Restoring force of a liquid film on a shifted square die: comments in the margin

Premises and signs. A square die of side L lies parallel to an equal square pad, with its sides parallel to the pad's sides. A liquid film fills the gap of height h. Its contact lines are pinned to all edges of both squares. The four free faces of the film are plane: this is the meaning of "straight menisci". The pad is level and fixed. The die moves sideways without tilting or turning, and the liquid is incompressible and at rest at each shift. The constant γ is the energy per area of the free liquid surface, and also its tension per length. The z axis points up from the pad, and the x and y axes run along the sides. A positive shift x moves the die towards +x. The symbol F denotes the magnitude of the restoring force, so the force on the die is −F for x > 0.

Comment 1. The fixed height needs a reason

Problem 1. The die is shifted by a along x and by b along y. Show that a fixed liquid volume fixes the height h, whatever the shift.

Solution. A straight line joins each pad corner to the die corner that was above it before the shift. Its direction is the slant vector w = (a, b, h). At height z the film's cross-section is the pad square displaced by (az/h, bz/h). It is still a square of side L, so its area is L². Summing the slices from z = 0 to z = h gives

V = L²h.

The shift does not appear. With V and L fixed, h = V/L² is fixed too. The film shears like a pile of cards: its slices slide, but none changes its area or height.

The same picture settles the role of gravity. Each slice keeps its height, so the gravitational energy of the liquid does not change with the shift. The die also keeps its height above a level pad. Gravity therefore adds nothing to the lateral force in this model.

Comment 2. Four faces, but two that stretch

Problem 2. Find the areas of the four free faces after the shift (a, b). Which of them grow when the shift is along x alone?

Solution. Two faces have horizontal edges along y. Each is a parallelogram spanned by u = (0, L, 0) and w = (a, b, h). The squared area of a parallelogram is (u·u)(w·w) − (u·w)², so here it is

L²(a² + b² + h²) − L²b² = L²(a² + h²).

Each of these faces has the area L√(a² + h²). The part b of the shift runs along the face's own edge; it shears the parallelogram without changing its base or its perpendicular height.

The other two faces have horizontal edges along x. Exchanging a and b gives the area L√(b² + h²) for each.

For a shift x along a side, set a = x and b = 0. The leading and trailing faces, which have edges across the motion, have area L√(x² + h²) each. The two flanks, which contain the direction of motion, keep area Lh each. The slanted corner lines of a flank do become longer, but its area is base times perpendicular height, and both of these are unchanged.

This is where the factor 2 in the force comes from. Counting all four faces as stretched would double the force.

Comment 3. From area to force

Problem 3. Derive the lateral force from the surface energy. Say why the wetted areas under the die and on the pad do not enter.

Solution. Pinning keeps the wetted area at L² on the die and L² on the pad. The energies of these two interfaces are constants and vanish on differentiation. The variable energy belongs to the free faces:

E(x) = 2γL√(x² + h²) + 2γLh.

The second term comes from the flanks and is constant. At fixed h the force on the die is

−dE/dx = −2γLx/√(x² + h²).

The minus sign means that the force opposes the shift. Its magnitude for x ≥ 0 is

F(x) = 2γLx/√(x² + h²).

The derivative is taken at fixed h because Problem 1 has shown that the volume allows no other choice. The contact angles do not appear either: pinned lines stay at the edges, and the face directions follow from the positions of those edges.

Comment 4. The same force read at the die's edge

Problem 4. Obtain F from the pull of the liquid surface on the die's contact lines. Explain why a flank exerts no lateral pull although its corner lines lean.

Solution. Surface tension pulls on a contact line within the liquid surface and at right angles to the line. It need not act along the slanted corner line.

Take the leading face. Its contact line on the die runs along y. For a shift x, the direction down the face and perpendicular to that line is

(−x, 0, −h)/√(x² + h²).

The line has length L, so the horizontal part of the pull is −γLx/√(x² + h²). The trailing face is parallel to the leading face and pulls in the same direction with the same strength. Together they give −2γLx/√(x² + h²).

For a flank, the contact line runs along x. The direction within the face and perpendicular to this line is (0, 0, −1). The pull is vertical, whatever the lean of the corner lines.

The liquid pressure acts at right angles to the horizontal underside of the die, so it has no lateral part. A liquid at rest exerts no shear stress. The edge calculation thus agrees with the energy calculation in both factor and sign.

Comment 5. The downward pull and the plane faces

Problem 5. The faces also pull the die down. Find the pressure that carries this pull, and decide whether plane faces follow from equilibrium or have to be imposed.

Solution. Let W ≥ 0 be the downward load on the die, including its weight, and let p be the liquid's pressure at the underside of the die above that of the surrounding gas. The leading and trailing faces pull down with γLh/√(x² + h²) each, and the flanks with γL each. Vertical balance requires

pL² = W + 2γL[1 + h/√(x² + h²)].

Every term on the right is nonnegative and the bracket is positive, so p > 0. Lower in the film the weight of the liquid raises the pressure further. By the Young–Laplace law, a free plane face in equilibrium needs zero pressure difference, because its mean curvature is zero. Plane faces are therefore an imposed shape. The force law belongs to this constrained model.

Do the forces that hold the faces plane spoil the energy derivation? Consider one height z. The holding forces against the pressure on opposite faces are equal and opposite. At the corner lines, each face pulls its two bounding lines towards each other with equal strength, so the forces needed to hold those lines also cancel in pairs. When the die moves by dx, all points of the film's boundary at height z move by the same amount, (z/h)dx. Forces with zero sum and a common displacement do zero total work. The derivative of E therefore gives the force on the die, as Problem 4 found directly.

Comment 6. Spring near the centre, plateau far away

Problem 6. Find the stiffness at zero shift, the limit of the force at large shift, and the range in which the linear law overestimates the force by no more than a fraction ε. How do the answers depend on the film height?

Solution. Near x = 0 the square root tends to h, so F ≈ kx with

k = 2γL/h.

For x/h → ∞ the ratio x/√(x² + h²) tends to 1. The upper limit is therefore

F∞ = 2γL.

At every finite shift F is below this limit, since x < √(x² + h²). Half the limit is reached at x = h/√3.

The linear law exceeds the full law by the factor

kx/F = √(1 + x²/h²).

Requiring this factor to be at most 1 + ε gives

x ≤ h√[ε(2 + ε)].

The film height, not the die side, sets the scale of this range. A thinner film is stiffer at the centre, but its linear range is shorter in the same proportion. Its plateau is the same.

The slope away from the centre is

dF/dx = 2γLh²/(x² + h²)^(3/2) = k[h/√(x² + h²)]³.

It is positive at every finite shift, so F keeps rising while the film becomes softer.

One more substitution prevents a misreading of k ∝ L. That proportionality holds at fixed height. If the volume V is fixed instead, h = V/L² gives k = 2γL³/V. A larger die and pad then spread the same liquid into a thinner film, and the stiffness grows as the cube of the side.

Comment 7. A diagonal shift

Problem 7. Shift the die by a distance d along the diagonal of the square. Are the stiffness and the upper limit the same as for a shift along a side?

Solution. For a general shift, Problem 2 gives

E(a, b) = 2γL[√(a² + h²) + √(b² + h²)].

The energy is a sum of a function of a and a function of b. Each force component therefore depends on its own shift component alone.

On the diagonal a = b = d/√2, and hence

E = 4γL√(h² + d²/2).

Differentiation with respect to d gives the restoring force

F_diag = 2γLd/√(h² + d²/2).

At small d this is 2γLd/h, with the same stiffness k. At large d it tends to 2√2 γL, which is larger than the side-shift limit by the factor √2. The reason is visible in the faces: along the diagonal all four stretch, while along a side two do.

The equality of the stiffnesses extends to every direction. For small shifts, expanding both roots gives

E ≈ 4γLh + γL(a² + b²)/h.

The shift enters through a² + b², the squared distance, and its direction drops out. The square shape leaves no mark on the central stiffness but does leave one on the plateau.

Comment 8. The offset left by a steady push

Problem 8. A constant lateral force Q > 0 pushes the die along a side. Find the equilibrium offset, its condition of existence and its stability. Find also the surface energy stored at a shift x.

Solution. Balance requires F(x) = Q. Write q = Q/(2γL). Then x/√(x² + h²) = q. Squaring and collecting terms gives x²(1 − q²) = q²h², so

x_Q = hq/√(1 − q²), for q < 1.

For q ≥ 1 there is no equilibrium at finite shift, because F stays below 2γL. For q < 1 the equilibrium is stable: dF/dx > 0, so a further displacement makes the restoring force exceed the push, and a smaller displacement lets the push win.

The linear spring would give Q/k = hq. The true offset of the model is larger by the factor 1/√(1 − q²), because the film softens as it shears.

The surface energy stored between zero and x is the integral of F:

ΔE = 2γL[√(x² + h²) − h].

This is also the energy difference obtained from the areas in Problem 3. At small x it becomes kx²/2, the energy of a linear spring.

Comment 9. A laser die on molten tin

Problem 9. A square laser die of side 500 µm floats on a film of molten tin of height 20 µm, pinned on an equal pad. Treat it as a model system with an assumed surface tension of 0.5 N/m. The die is placed 10 µm off centre along a side. Find the liquid volume, the stiffness, the upper limit of the force, and the force and stored energy at this offset. Then find the offset that remains under an assumed steady lateral push of 5 × 10⁻⁵ N.

Solution. The volume that sets the height is

V = L²h = 5.00 × 10⁶ µm³.

The central stiffness and the upper limit are

k = 2γL/h = 25 N/m,
F∞ = 2γL = 5.00 × 10⁻⁴ N.

At the placement offset the slanted length is √(x² + h²) = 22.4 µm. The restoring force is

F = 2γLx/√(x² + h²) = 2.24 × 10⁻⁴ N,

directed towards the centre. The linear law kx would give 2.50 × 10⁻⁴ N, which is too large by the factor 1.12. The stored surface energy is

ΔE = 2γL[√(x² + h²) − h] = 1.18 × 10⁻⁹ J.

Three shifts show how the force leaves the linear law. Both columns of forces are divided by 2γL:

Shift (µm) | full law | linear law
5 | 0.243 | 0.250
10 | 0.447 | 0.500
40 | 0.894 | 2

In the last row the linear law lies above the upper limit of the force, which the full law cannot reach.

The departure of the full law from the linear law, sampled in the table, is plotted here against the shift x along a side, with the film height fixed at 20 µm and the forces again divided by 2γL. The two laws agree near the centre. The linear law crosses the upper limit at x = h, while the full law bends over and stays below it.

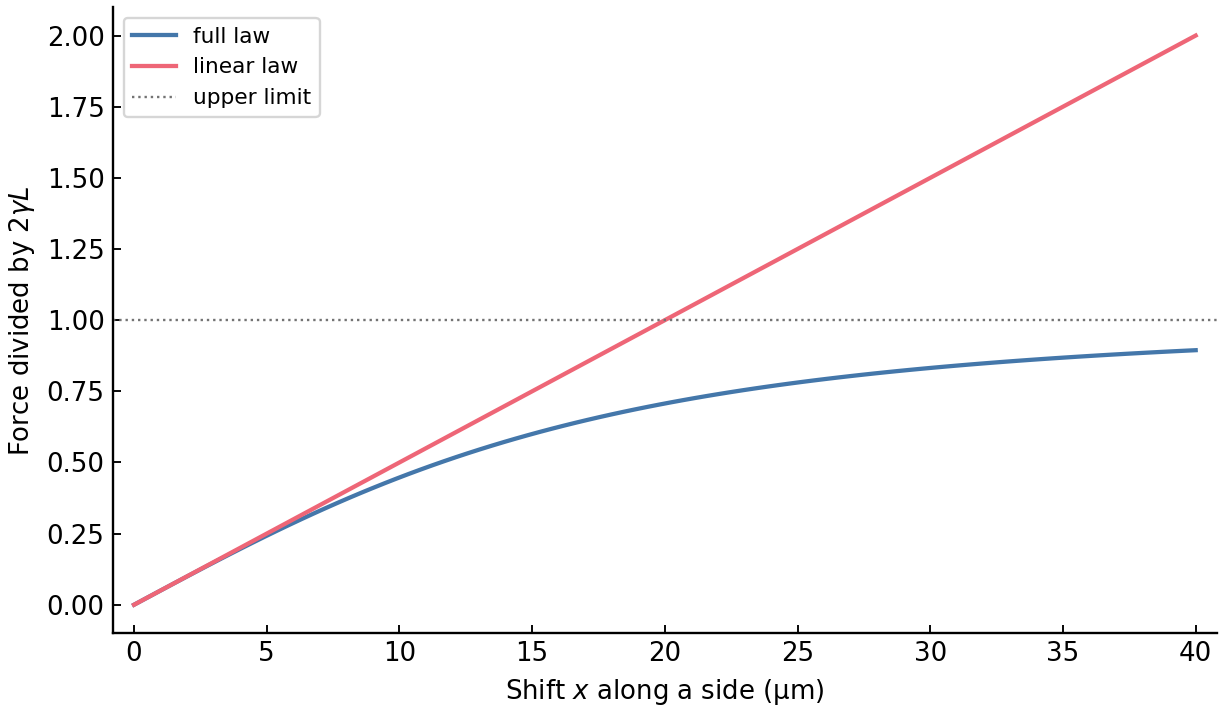

If an overestimate by a fraction ε = 0.05 is allowed, the linear law may be used up to

x = h√[ε(2 + ε)] = 6.40 µm.

The placement offset lies outside this range, so the full law is needed for the initial pull.

For the steady push, q = Q/(2γL) = 0.100. This is below 1, so a stable equilibrium exists at

x_Q = hq/√(1 − q²) = 2.01 µm.

The push is weaker than the restoring force at the placement offset. If the die is released there and comes to rest under this push, directed away from the centre, its offset falls from 10 µm to 2.01 µm. With no push, the equilibrium is at zero offset.

Finally, place the die the same distance off centre along the diagonal. The restoring force becomes

F_diag = 2γLd/√(h² + d²/2) = 2.36 × 10⁻⁴ N.

It exceeds the side-shift force at equal distance, since its square root contains half as much of the squared shift.

These forces, energies and offsets under load rest on the assumed surface tension, and the loaded offset also rests on the assumed push. They are results for the model film with pinned edges, plane faces and a parallel die.

The force law for the shift along a side is thus F = 2γLx/√(x² + h²), with stiffness 2γL/h at the centre and the upper limit 2γL.